# Green ansatz and occupation limits of parastatistics

## Conventions and result

The operators $a_k^\dagger$ and $a_k$ create and remove a particle in mode $k=1,\dots,d$. The normalised vacuum obeys $a_k|0\rangle=0$. One sign covers both families: $s=+1$ for para-Bose and $s=-1$ for para-Fermi particles. Write $[A,B]_s=AB+sBA$, and $[A,B]$ for the commutator. Parastatistics of order $p>0$ is defined by

$$\big[[a_k^\dagger,a_l]_s,\,a_m\big]=-2\delta_{km}\,a_l, \tag{1}$$

$$a_k a_l^\dagger|0\rangle=p\,\delta_{kl}|0\rangle. \tag{2}$$

The state space is spanned by the *words*

$$|k_1\dots k_n\rangle=a_{k_1}^\dagger\cdots a_{k_n}^\dagger|0\rangle,$$

each with $n$ slots that hold mode labels. By Schur–Weyl duality, combinations of words split into symmetry types labelled by Young diagrams $\lambda$. A diagram consists of $n$ boxes in left-aligned rows of lengths $\lambda_1\ge\lambda_2\ge\dots$.

Type $\lambda$ is spanned by combinations antisymmetric in as many slots as $\lambda$ has rows. It is also spanned by combinations symmetric in as many slots as $\lambda$ has columns. A diagram is *allowed* if some combination of its type is a non-zero state.

The results to be derived are:

1. For whole $p$, a sum of $p$ Green components realises (1) and (2).
2. One para-Fermi mode is a spin $p/2$, with $(a^\dagger)^{p+1}=0$.
3. One para-Bose oscillator, with angular frequency $\omega$ and Hamiltonian $H=\tfrac12\hbar\omega[a^\dagger,a]_+$, has the levels $E_n=\hbar\omega(n+p/2)$, $n=0,1,2,\dots$
4. For whole $p$, allowed diagrams have at most $p$ columns for para-Fermi particles and at most $p$ rows for para-Bose particles.

## Route 1: construction from Green components

### The ansatz

Take a whole number $p\ge1$ and set

$$a_k=\sum_{\alpha=1}^{p}b_k^\alpha,\qquad b_k^\alpha|0\rangle=0.$$

Within one component $\alpha$, the operators are ordinary bosons ($s=+1$) or fermions ($s=-1$):

$$b_k^\alpha b_l^{\alpha\dagger}-s\,b_l^{\alpha\dagger}b_k^\alpha=\delta_{kl},\qquad b_k^\alpha b_l^\alpha=s\,b_l^\alpha b_k^\alpha .$$

Between different components the sign is reversed. For any creation or annihilation operators $X^\alpha$ and $Y^\beta$,

$$X^\alpha Y^\beta=-s\,Y^\beta X^\alpha\qquad(\alpha\ne\beta).$$

Such operators exist. For $s=-1$, take the tensor product of $p$ fermion spaces, whose factors commute. For $s=+1$, take $p$ boson spaces and multiply each operator of component $\alpha$ by $(-1)^\nu$, where $\nu$ counts the particles in components $1,\dots,\alpha-1$.

### The defining relations

In $[a_k^\dagger,a_l]_s$, each term with $\alpha\ne\beta$ carries the factor $1-s^2=0$. Each term with $\alpha=\beta$ gives $2b_k^{\alpha\dagger}b_l^\alpha+s\delta_{kl}$. Therefore

$$[a_k^\dagger,a_l]_s=2\sum_\alpha b_k^{\alpha\dagger}b_l^\alpha+sp\,\delta_{kl}. \tag{3}$$

The product $b_k^{\alpha\dagger}b_l^\alpha$ commutes with the operators of other components, because passing both factors gives $(-s)^2=1$. Within its own component,

$$[b_k^{\alpha\dagger}b_l^\alpha,\,b_m^\alpha]=-\delta_{km}b_l^\alpha .$$

Summing over $\alpha$ and multiplying by 2 gives (1). On the vacuum, $b_k^\alpha b_l^{\beta\dagger}|0\rangle=\delta_{\alpha\beta}\delta_{kl}|0\rangle$, and summing over both component indices gives (2).

### One mode

Drop the mode label. For $s=-1$, the components are $p$ commuting two-level systems, and $a^\dagger$ is the total raising operator of $p$ spins $1/2$. The vacuum has all spins down, so it starts the multiplet of total spin $p/2$. Since $(b^{\alpha\dagger})^2=0$,

$$(a^\dagger)^n=n!\sum_{\alpha_1<\dots<\alpha_n}b^{\alpha_1\dagger}\cdots b^{\alpha_n\dagger}.$$

The sum has one term for $n=p$ and none for $n=p+1$. Hence $(a^\dagger)^{p+1}=0$.

For $s=+1$, equation (3) gives

$$H=\hbar\omega\sum_\alpha\left(b^{\alpha\dagger}b^\alpha+\tfrac12\right).$$

Every term of $(a^\dagger)^n|0\rangle$ holds $n$ quanta, so $E_n=\hbar\omega(n+p/2)$. This state is non-zero for every $n$, because its term $(b^{1\dagger})^n|0\rangle$ is orthogonal to all its other terms.

### Many modes

Expand a word into products in which each slot carries a component index. Choose any $p+1$ slots. As there are $p$ components, two of these slots carry the same index in each product.

Exchange the mode labels of those two slots. Every operator between them is passed twice with the same sign, and the two operators pass each other once. The product is therefore multiplied by $s$.

For $s=+1$, each product is symmetric in some pair of the chosen slots, so antisymmetrising over all $p+1$ gives zero. Diagrams with more than $p$ rows are excluded. For $s=-1$, each product is antisymmetric in some pair, so symmetrising gives zero. Diagrams with more than $p$ columns are excluded.

## Route 2: positivity of the norm

This route uses no components. Take (1) and (2) as premises, with a real $p>0$. Require that no state has a negative squared norm, for any number of modes $d$, and identify combinations of zero norm with zero.

### A reordering rule

Define

$$N_{kl}=\tfrac12[a_k^\dagger,a_l]_s-\tfrac12sp\,\delta_{kl}. \tag{4}$$

Equation (2) gives $N_{kl}|0\rangle=0$, and the adjoint of (1) gives $[N_{kl},a_m^\dagger]=\delta_{lm}a_k^\dagger$. Thus $N_{kl}$ replaces a label $l$ in a word by $k$, summed over all slots holding $l$. In particular, $N_{kk}$ counts the particles in mode $k$. Rearranging (4) gives

$$a_la_k^\dagger=p\,\delta_{kl}+2sN_{kl}-s\,a_k^\dagger a_l. \tag{5}$$

This rule moves any annihilator to the vacuum, so it fixes all scalar products of words.

### One mode

Let $|n\rangle$ be the normalised $n$-particle state, with $a^\dagger|n-1\rangle=\sqrt{\beta_n}\,|n\rangle$ and $\beta_0=0$. The squared norm of $(a^\dagger)^n|0\rangle$ is $\beta_1\beta_2\cdots\beta_n$. The expectation value of (5) in $|n\rangle$ gives

$$\beta_{n+1}=p+2sn-s\beta_n. \tag{6}$$

For $s=-1$, summing the differences $\beta_{n+1}-\beta_n=p-2n$ yields

$$\beta_n=n(p-n+1).$$

If $p$ were not whole, the first $n$ above $p+1$ would give a negative squared norm. Hence $p$ is whole, and $\beta_{p+1}=0$ ends the ladder.

The operators $J_+=a^\dagger$, $J_-=a$ and $J_z=\tfrac12[a^\dagger,a]$ obey $[J_z,J_\pm]=\pm J_\pm$ and $[J_+,J_-]=2J_z$. By (4), $J_z$ takes the values $n-p/2$ for $n=0,\dots,p$. The mode is a spin $p/2$.

For $s=+1$, the recursion reads $\beta_{n+1}+\beta_n=p+2n$, with the solution

$$\beta_n=\begin{cases}n,& n\text{ even},\\ n+p-1,& n\text{ odd}.\end{cases} \tag{7}$$

Every $\beta_n$ with $n\ge1$ is positive, so the ladder has no top. Its energies are

$$E_n=\tfrac12\hbar\omega(\beta_n+\beta_{n+1})=\hbar\omega(n+p/2).$$

### The para-Fermi column limit

With many modes, the spin operators of mode 1 split the state space into ladders. Each starts at a state annihilated by $a_1$, with some occupation $N_{11}=n_0\ge0$. Along this ladder, (6) holds with $p$ replaced by $p-2n_0$. The ladder ends after $p-2n_0$ steps, at

$$N_{11}=p-n_0\le p .$$

Thus $(a_1^\dagger)^{p+1}=0$ on the whole space.

The states of type $\lambda$ form representations of the unitary group that mixes the modes. Each contains a highest-weight state, with $\lambda_k$ particles in mode $k$. An allowed diagram therefore has $\lambda_1\le p$, which means at most $p$ columns.

### The para-Bose row limit

Evaluate a scalar product by repeated use of (5). The first term pairs two labels without reordering them. The second exchanges two labels, and the third moves the annihilator past one slot. Each of the last two is a transposition and carries one factor $s$. Consequently

$$\langle l_1\dots l_n|k_1\dots k_n\rangle=\sum_\tau s^{|\tau|}\,w_n(\tau)\prod_{i=1}^n\delta_{l_i,k_{\tau(i)}}.$$

Here $\tau$ runs over permutations, $|\tau|$ is 0 for even and 1 for odd ones, and the coefficients $w_n(\tau)$ do not depend on $s$.

By Schur–Weyl duality, this matrix of scalar products splits into blocks

$$G_s^\lambda=\sum_\tau s^{|\tau|}\,w_n(\tau)\,D^\lambda(\tau),$$

where $D^\lambda$ is the irreducible unitary representation of the permutation group belonging to $\lambda$. Every $n$-box diagram appears when $d\ge n$, and it is allowed if its block is non-zero.

Multiplying $D^\lambda$ by the sign of the permutation gives the representation of the transposed diagram $\lambda^T$, in which rows and columns are interchanged. Hence $G_+^\lambda$ and $G_-^{\lambda^T}$ are unitarily equivalent.

For two particles, (5) gives $\langle12|12\rangle=p^2$ and $\langle21|12\rangle=sp(2-p)$. The symmetric and antisymmetric blocks are $2p$ and $2p(p-1)$ for $s=+1$, and they change places for $s=-1$.

Non-negative para-Bose norms for all $d$ thus imply non-negative para-Fermi norms at the same $p$. Rule (5) with $s=-1$ then defines operators on words that obey (1) and (2), since the rule keeps its form when the modes are mixed. The para-Fermi conclusions apply to these operators: $p$ is whole, and $G_-^{\lambda^T}=0$ if $\lambda^T$ has more than $p$ columns. Therefore $G_+^\lambda=0$ if $\lambda$ has more than $p$ rows.

## A para-Bose oscillator in a trapped ion

Model a $^{171}\mathrm{Yb}^+$ ion as two internal levels, $\downarrow$ and $\uparrow$, and two harmonic motions of equal angular frequency $\omega$. Let $c_x,c_y$ be the boson annihilators of these motions and $n_x,n_y$ their phonon numbers. With $\sigma_+=|{\uparrow}\rangle\langle{\downarrow}|$ and $\sigma_-=\sigma_+^\dagger$, define

$$a^\dagger=\sqrt2\,\big(c_x^\dagger\sigma_++c_y^\dagger\sigma_-\big).$$

Since $\sigma_\pm^2=0$ and $\sigma_+\sigma_-+\sigma_-\sigma_+=1$,

$$\tfrac12[a^\dagger,a]_+=n_x+n_y+1.$$

The operator $a$ removes one phonon, so (1) holds, and $H$ is the motional energy of the ion. The state $(\downarrow,n_x=q,n_y=0)$ is annihilated by $a$ and satisfies (2) with $p=2(q+1)$. The prepared phonon number $q$ therefore selects an even order.

Take as the model drive, in the interaction picture, two sideband couplings of equal strength:

$$H_{\rm d}=\tfrac12\hbar\eta\Omega\,\big(c_x^\dagger\sigma_++c_y\sigma_++c_x\sigma_-+c_y^\dagger\sigma_-\big)=\hbar g\,(a+a^\dagger).$$

Here $\Omega$ is the Rabi frequency and $g=\eta\Omega/(2\sqrt2)$. The Lamb–Dicke parameter is $\eta=\kappa\sqrt{\hbar/(2M\omega)}$, for ion mass $M$ and drive wave number $\kappa$ along each axis. The matrix element joining levels $n-1$ and $n$ is $\hbar g\sqrt{\beta_n}$.

Take $M$ = 171 amu and $q$ = 1, so that $p$ = 4. Assume the model parameters $\omega/2\pi$ = 1 MHz, $\Omega/2\pi$ = 100 kHz and $\kappa$ = 0.01 nm⁻¹. Then $\eta$ = 0.0544 and $g/2\pi$ = 1.92 kHz. With $h=2\pi\hbar$, equation (7) gives the model's ladder:

| $n$ | Internal level, $n_x$, $n_y$ | $\beta_n$ | $E_n/h$ (MHz) | $g\sqrt{\beta_n}/2\pi$ (kHz) |
|---|---|---|---|---|
| 0 | ↓, 1, 0 | 0 | 2 | 0 |
| 1 | ↑, 2, 0 | 4 | 3 | 3.84 |
| 2 | ↓, 2, 1 | 2 | 4 | 2.72 |
| 3 | ↑, 3, 1 | 6 | 5 | 4.71 |
| 4 | ↓, 3, 2 | 4 | 6 | 3.84 |

The level spacing is $\hbar\omega$ for every order. The order appears in the lowest energy, $p\hbar\omega/2$, and in the squared ratio of the first two couplings, $\beta_1/\beta_2=p/2$.

The squared matrix element $\beta_n$ is plotted against the level $n$ for the ion's order $p$ = 4, with the para-Bose values (7) at whole $n$ joined by straight lines. They equal the ordinary boson value $n$ at even $n$ and lie $p-1$ above it at odd $n$, so the ladder has no top. The points show a para-Fermi mode of the same order, whose $\beta_n=n(p-n+1)$ returns to zero at $n=p+1$ and ends the ladder.

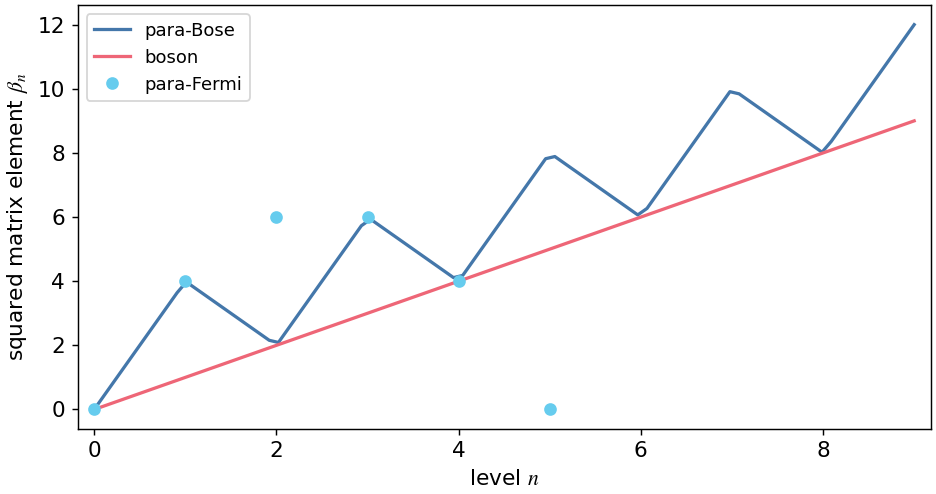

## What each route assumes

**Both routes** assume a vacuum annihilated by all $a_k$, a state space generated from it by the $a_k^\dagger$, and the symmetrised Hamiltonian $H$ for the oscillator. Both use Schur–Weyl duality to define the symmetry types.

**Route 1** assumes a whole number $p$ and components with the stated exchange signs and a common vacuum. Norms are non-negative because the components act on ordinary boson or fermion spaces. Relations (1) and (2) are conclusions, and the limits follow from distributing $p+1$ slots among $p$ components.

**Route 2** assumes (1), (2) and non-negative norms for any number of modes. That $p$ is whole is a conclusion. Because (5) fixes all scalar products, every such realisation is unitarily equivalent to the one that the Green ansatz generates from its vacuum.

For a single para-Bose mode, (7) gives positive norms for every real $p>0$, so the whole-number condition needs the many-mode premise. The ion model is one such mode. It realises the spectrum and the couplings (7), and all its words belong to one-row diagrams.